# Fastest-growing ripple wavelength

## Result

A height profile that obeys

$$h_t=-S\,h_{xx}-B\,h_{xxxx},\qquad S>0,\quad B>0,$$

on an unbounded line has a fastest-growing wavelength $\lambda_*$, an amplitude growth rate $\sigma_*$ at that wavelength, and a neutral wavelength $\lambda_c$:

$$\lambda_*=2\pi\sqrt{\frac{2B}{S}},\qquad \sigma_*=\frac{S^2}{4B},\qquad \lambda_c=2\pi\sqrt{\frac{B}{S}}=\frac{\lambda_*}{\sqrt2}.$$

Wavelengths below $\lambda_c$ decay, and wavelengths above it grow.

**Conventions.** The height $h$ is measured from the mean eroding plane, and $x$ runs along the projected beam direction. The coefficients are constant in space and time. A mode has wavenumber $k=2\pi/\lambda$ and amplitude proportional to $e^{\sigma t}$.

| Parameter | Small side | Large side | Crossover |
|---|---|---|---|
| wavelength $\lambda$ | $\sigma\simeq-Bk^4$ | $\sigma\simeq Sk^2$ | $\lambda=\lambda_c$ |
| surface flux $j$ | $\lambda_*\propto j^{-1/2}$ | $\lambda_*$ constant | $j=B_0/b$ |
| exposure $t$ | long waves within a factor $e$ of the peak gain | band narrows as $t^{-1/2}$ | $\sigma_*t=1$ |
| periodic length $L$ | no growing mode | selected wavelength tends to $\lambda_*$ | $L=\lambda_c$ |

The flux row uses $S=sj$ and $B=B_0+bj$, with positive constants $s$, $b$ and $B_0$.

## Dimensional analysis

The equation is linear in $h$, so the unit of height drops out. With $[S]=\text{length}^2/\text{time}$ and $[B]=\text{length}^4/\text{time}$, the product $S^pB^m$ has dimension $\text{length}^{2p+4m}\,\text{time}^{-p-m}$. A length requires $p=-1/2$, $m=1/2$; a time requires $p=-2$, $m=1$. The scales are therefore

$$\ell=\sqrt{B/S},\qquad \tau=B/S^2.$$

Hence $\lambda_*\propto\ell$ and $\sigma_*\propto1/\tau$. At fixed $B$, changing $S$ gives the pure powers $\lambda_*\propto S^{-1/2}$ and $\sigma_*\propto S^2$. At fixed $S$, changing $B$ gives $\lambda_*\propto B^{1/2}$ and $\sigma_*\propto B^{-1}$. Neither dependence has a crossover.

## Proof and wavelength regimes

Inserting $h=A\,e^{\sigma t}\cos kx$ gives $h_{xx}=-k^2h$ and $h_{xxxx}=k^4h$, so

$$\sigma(k)=Sk^2-Bk^4=\frac{S^2}{4B}-B\left(k^2-\frac{S}{2B}\right)^2.$$

The square vanishes at $k_*^2=S/(2B)$, which gives $\lambda_*$ and $\sigma_*$. The factored form $\sigma=k^2(S-Bk^2)$ is negative for $k^2>S/B$, which gives the decay condition $\lambda<\lambda_c$.

With $k_c=2\pi/\lambda_c$, the two limits and their corrections are

$$\sigma=Sk^2\left(1-\frac{k^2}{k_c^2}\right)\ (k\ll k_c),\qquad
\sigma=-Bk^4\left(1-\frac{k_c^2}{k^2}\right)\ (k\gg k_c).$$

The two terms have equal magnitude at $k_c$, where they cancel.

## Flux and smoothing regimes

Let $J$ be the ion flux through a plane normal to the beam and $\theta$ the incidence angle from the surface normal. The flux per surface area is $j=J\cos\theta$. Energy and angle are held fixed, so $s$ and $b$ are constants. The term $B_0$ is smoothing independent of the beam, and $bj$ is smoothing driven by it. With $r=bj/B_0$,

$$\lambda_*=\lambda_\infty\sqrt{1+\frac1r},\qquad \lambda_\infty=2\pi\sqrt{\frac{2b}{s}},\qquad
\sigma_*=\frac{s^2j}{4b}\,\frac{r}{1+r}.$$

Expanding the square root and the fraction gives, for $r\ll1$,

$$\lambda_*\simeq2\pi\sqrt{\frac{2B_0}{sj}}\left(1+\frac r2\right),\qquad
\sigma_*\simeq\frac{s^2j^2}{4B_0}(1-r),$$

and, for $r\gg1$,

$$\lambda_*\simeq\lambda_\infty\left(1+\frac1{2r}\right),\qquad
\sigma_*\simeq\frac{s^2j}{4b}\left(1-\frac1r\right).$$

The leading forms meet at $r=1$, for the wavelength and for the rate. This one condition sets all three crossovers: $j=B_0/b$, $B_0=bj$ and $b=B_0/j$. Small $B_0$ belongs to the large-$r$ side, and small $b$ to the small-$r$ side.

How does the fastest-growing wavelength pass from the $j^{-1/2}$ law to a constant value as the beam flux rises? The plot shows $\lambda_*$ against $J$ with its two leading forms, for the silicon model used below, with $\theta=$ 65° and the assumed values $s=$ 0.1 nm$^4$, $b=$ 2 nm$^6$ and $B_0=$ 2 nm$^4$/s held fixed. The full result stays above both leading forms and bends gradually from one to the other around $r=1$, where it is $\sqrt2$ times their common value.

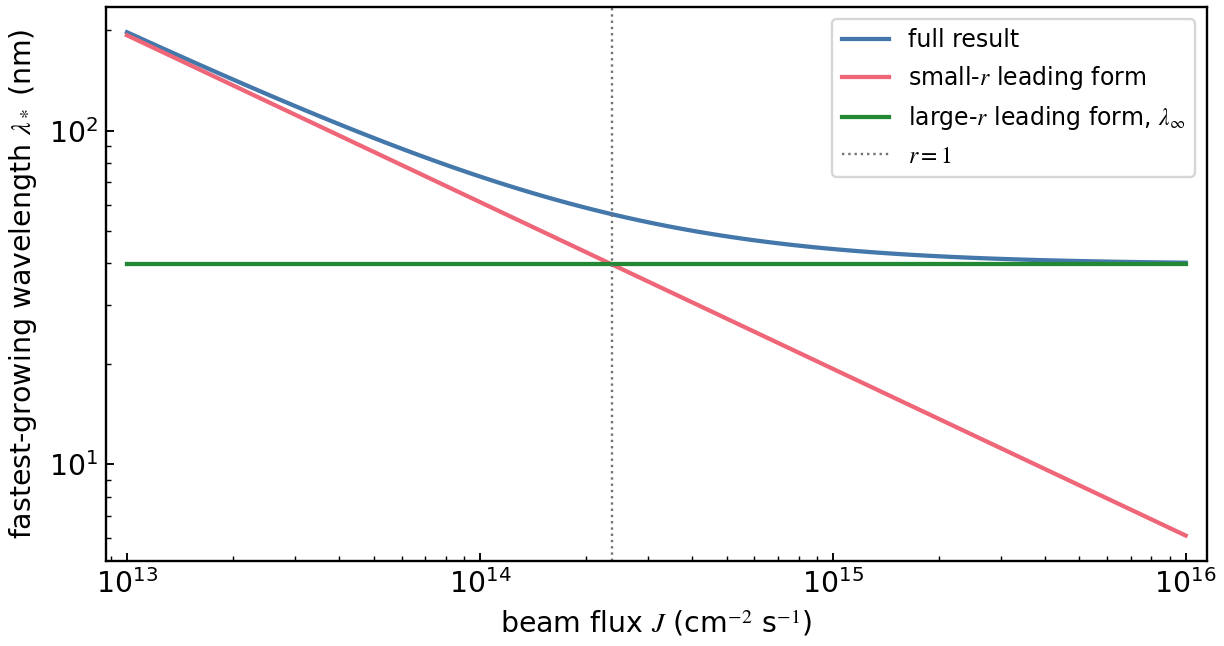

## Exposure regimes

The amplitude gain is $G=e^{\sigma t}$. For $|\sigma|t\ll1$ it is $G\simeq1+\sigma t+(\sigma t)^2/2$. Relative to the peak,

$$\frac{G(k)}{G(k_*)}=\exp\left[-Bt\,(k^2-k_*^2)^2\right].$$

This ratio equals $1/e$ at

$$k_\pm=k_*\sqrt{1\pm\varepsilon},\qquad \varepsilon=(\sigma_*t)^{-1/2}.$$

The lower edge $k_-$ is a positive wavenumber for $\sigma_*t>1$. For $\sigma_*t<1$, every wave with $k<k_*$ has a gain above $1/e$ of the peak gain, since the ratio tends to $e^{-\sigma_*t}$ as $k\to0$. At long exposure the band edges are $\lambda_\pm\simeq\lambda_*(1\mp\varepsilon/2)$.

## Finite periodic length

On a periodic length $L$ the wavenumbers are $k_n=2\pi n/L$, with $n=1,2,\dots$ for the ripples. Their rates $\sigma_n$ satisfy

$$\sigma_n-\sigma_{n+1}=(k_{n+1}^2-k_n^2)\left[B(k_n^2+k_{n+1}^2)-S\right].$$

The bracket changes sign at $L=\lambda_c\sqrt{n^2+(n+1)^2}$, a threshold that increases with $n$. Mode $n$ is therefore the fastest for

$$\lambda_c\sqrt{(n-1)^2+n^2}<L<\lambda_c\sqrt{n^2+(n+1)^2}.$$

Dividing by $n$ bounds the selected wavelength $L/n$ by $\lambda_*\sqrt{1\mp1/n+1/(2n^2)}$. Its largest relative offset from $\lambda_*$ is thus $1/(2n)$ to leading order at large $n$.

Growth starts at $L=\lambda_c$. For $L=\lambda_c(1+\delta)$ with small positive $\delta$, the first mode has $\sigma_1\simeq8\sigma_*\delta\,(1-7\delta/2)$.

## Numbers for a model silicon target

The model represents silicon under 1000 eV Ar$^+$ at $\theta=$ 65°. Its assumed parameters at this energy and angle are $s=$ 0.1 nm$^4$, $b=$ 2 nm$^6$ and $B_0=$ 2 nm$^4$/s. The results belong to this model.

The crossover $r=1$ lies at a beam flux $J=$ 2.37 × 10¹⁴ cm$^{-2}$ s$^{-1}$, and the high-flux wavelength is $\lambda_\infty=$ 39.7 nm. The two-term column uses the small-$r$ form in the first row and the large-$r$ form in the others.

| $J$ (cm$^{-2}$ s$^{-1}$) | $r$ | $\lambda_*$ (nm) | two-term $\lambda_*$ (nm) | $1/\sigma_*$ (s) |
|---|---|---|---|---|
| 10¹³ | 0.0423 | 197 | 197 | 4.67 × 10⁵ |
| 10¹⁵ | 4.23 | 44.2 | 44.4 | 234 |
| 10¹⁷ | 423 | 39.8 | 39.8 | 1.90 |

For the middle row, $S=$ 0.423 nm$^2$/s and $B=$ 10.5 nm$^4$/s. Wavelengths below $\lambda_c=$ 31.2 nm decay.

After 1200 s at this flux, $\sigma_*t=$ 5.13 and the peak amplitude gain is 168. The gain exceeds $1/e$ of its peak between 36.8 nm and 59.1 nm.

On a periodic length of 100 nm, the second mode is the fastest. The selected wavelength is 50 nm, compared with 44.2 nm on the unbounded line.